## Appendix: Response of cylinder placement to changes in the guides and the copolymer

### Model and reference result

Consider a model of an infinite row of PS-*b*-PDMS cylinders in which every $m$-th cylinder is pinned by an electron-beam-written dot. The nominal dot pitch is $m$ natural cylinder spacings, and displacements are measured along the row from the ideal lattice. Adjacent cylinders are joined by harmonic springs of stiffness $\kappa$, so the $m$ springs in series between two dots have stiffness $k=\kappa/m$. Dot $n$ has a fixed placement error $e_n$ and holds its cylinder, displaced by $u_n$, with stiffness $g$. The errors are independent, with zero mean and variance $\sigma^2$. The energy is

$$E=\sum_n\left[\frac g2(u_n-e_n)^2+\frac k2(u_{n+1}-u_n)^2\right].$$

With $r=k/g$, its minimum satisfies

$$(1+2r)u_n-r(u_{n+1}+u_{n-1})=e_n .$$

The bounded response to a single unit error at the origin has the form $G_n=G_0\lambda^{|n|}$. The equations for $n\ne0$ require $r(\lambda+1/\lambda)=1+2r$, and the equation for $n=0$ fixes $G_0$:

$$G_n=\frac{\lambda^{|n|}}{s},\qquad s=\sqrt{1+4r},\qquad \lambda=\frac{s-1}{s+1}.$$

These weights are positive and sum to 1, so $u_n=\sum_jG_je_{n-j}$ is a weighted average of the dot errors. The variance of a pinned cylinder is $\sigma_u^2=\sigma^2F$, with

$$F(r)=\sum_nG_n^2=\frac{1+\lambda^2}{s^2(1-\lambda^2)}=\frac{1+2r}{(1+4r)^{3/2}}. \tag{1}$$

For large $r$, $F\simeq1/(4\sqrt r)$: each cylinder in effect averages $4\sqrt r$ dots.

### Question

Take $m$ = 2 and the assumed parameters $g$ = 25 meV/nm², $\kappa$ = 200 meV/nm² and $\sigma$ = 2 nm; all results below belong to this model. Then $r$ = 4 and $\sigma_u$ = 0.717 nm. In which direction, and by how much, does $\sigma_u$ move under each separate change?

- **(a)** The pinning stiffness $g$ is doubled.
- **(b)** The copolymer stiffness $\kappa$ is doubled.
- **(c)** The dot pitch is tripled, $m\to3m$.
- **(d)** The writing error $\sigma$ is halved.
- **(e)** The errors become correlated, $\langle e_ne_{n+j}\rangle=\sigma^2\rho^{|j|}$, with $\rho$ = 0.5.

Finally, **(f)**: does the sign found in (a) survive when the cylinders fluctuate in classical thermal equilibrium at $T$ = 450 K, with the same stiffnesses?

### Prediction by reasoning

The large-$r$ form gives $\sigma_u\propto\sigma\,(mg/\kappa)^{1/4}$.

**(a)** A more strongly pinned cylinder follows its own misplaced dot more closely and averages fewer dots. Its error rises, by a factor near $2^{1/4}$.

**(b)** A stiffer row shares each error among more cylinders. The error falls, by a factor near $2^{-1/4}$.

**(c)** Three times as many springs in series divide $k$ by 3. The error rises, by a factor near $3^{1/4}$.

**(d)** The response is linear and the weights do not depend on $\sigma$, so $\sigma_u$ halves.

**(e)** Positively correlated errors cancel less well, so $\sigma_u$ rises. The variance becomes $\sigma^2\sum_jC_j\rho^{|j|}$, where $C_j=\sum_nG_nG_{n+j}$. The Cauchy–Schwarz inequality gives $C_j\le C_0=F$, so $\sigma_u$ grows at most by the factor $\sqrt{(1+\rho)/(1-\rho)}$.

**(f)** Stronger pinning transmits more dot error but confines thermal motion. The sign should therefore reverse for sufficiently accurate dots.

### Calculation

Changes (a) to (d) follow from Eq. (1). For (e), splitting the sum over $n$ at $-j$ and 0 gives $C_j=\lambda^{|j|}(F+|j|/s^2)$, and summing over $j$ gives

$$\frac{\sigma_u^2}{\sigma^2}=F\,\frac{1+\lambda\rho}{1-\lambda\rho}+\frac{2\lambda\rho}{s^2(1-\lambda\rho)^2}. \tag{2}$$

| Change | $r$ | $\sigma_u$ (nm) | Predicted change (%) | Calculated change (%) |
|---|---|---|---|---|
| (a) $g$ doubled | 2 | 0.861 | +18.9 | +20.1 |
| (b) $\kappa$ doubled | 8 | 0.599 | -15.9 | -16.4 |
| (c) $m$ tripled | 1.33 | 0.959 | +31.6 | +33.9 |
| (d) $\sigma$ halved | 4 | 0.358 | -50.0 | -50.0 |
| (e) correlated errors | 4 | 1.12 | at most +73.2 | +56.7 |

In (a) to (c) the quarter-power rule gives the right sign and underestimates the magnitude by less than 3 percentage points. The direction of this difference follows from the logarithmic slope of Eq. (1),

$$\frac{d\ln\sigma_u}{d\ln r}=-\frac{2r(1+r)}{(1+2r)(1+4r)}=-\frac14+\frac{1-2r}{4(1+2r)(1+4r)},$$

which is negative for every $r>0$ and steeper than $-1/4$ for $r>1/2$.

For (f), the quadratic energy makes the Boltzmann distribution Gaussian, and integrating out the unguided cylinders leaves the same $k$. The distribution is centred on the energy minimum. Its covariance is $k_BT$ times the inverse stiffness matrix, $k_BT\,G_{n-n'}/g$, which does not depend on the dot errors. The two variances therefore add:

$$\sigma_{\rm tot}^2=\sigma^2F(k/g)+v(g),\qquad v(g)=\frac{k_BT}{\sqrt{g^2+4gk}}. \tag{3}$$

Doubling $g$ raises $F$ from 0.128 to 0.185 and lowers $v$ from 0.376 to 0.259 nm². The two effects cancel at the writing error

$$\sigma_c=\left[\frac{v(g)-v(2g)}{F(r/2)-F(r)}\right]^{1/2},$$

which is 1.44 nm. For $\sigma$ = 2 nm, above this threshold, doubling $g$ raises $\sigma_{\rm tot}$ from 0.943 to 1.00 nm. For the halved writing error of (d), below the threshold, the same doubling lowers $\sigma_{\rm tot}$ from 0.710 to 0.666 nm.

Adding the thermal variance in Eq. (3) turns the straight lines $\sigma_u=\sigma\sqrt F$ into the curves $\sigma_{\rm tot}$, and both are plotted against the writing error for pinning stiffnesses $g$ = 25 meV/nm² and $2g$, with $m$ = 2, $\kappa$ = 200 meV/nm² and $T$ = 450 K. Without thermal motion, stronger pinning gives the larger error at every $\sigma$. With it, the curves level off at $\sqrt v$ for accurate dots and cross at $\sigma_c$ = 1.44 nm, below which stronger pinning improves the placement.

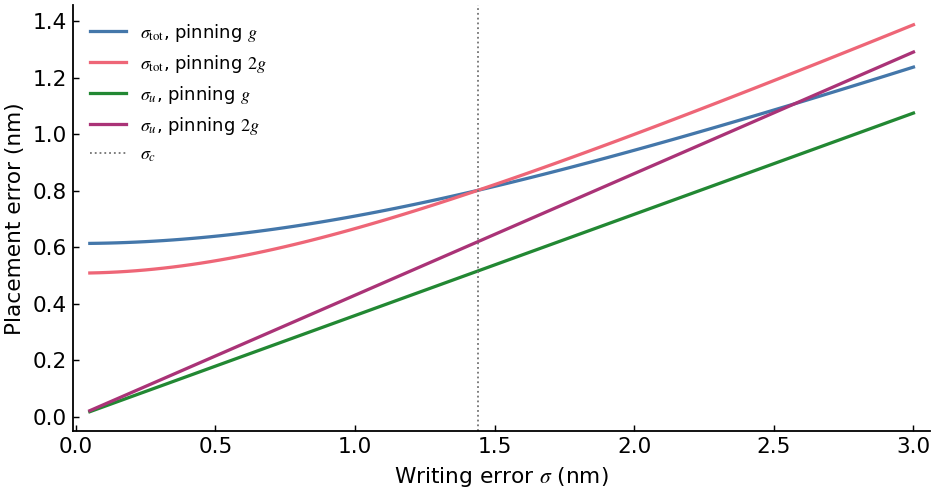

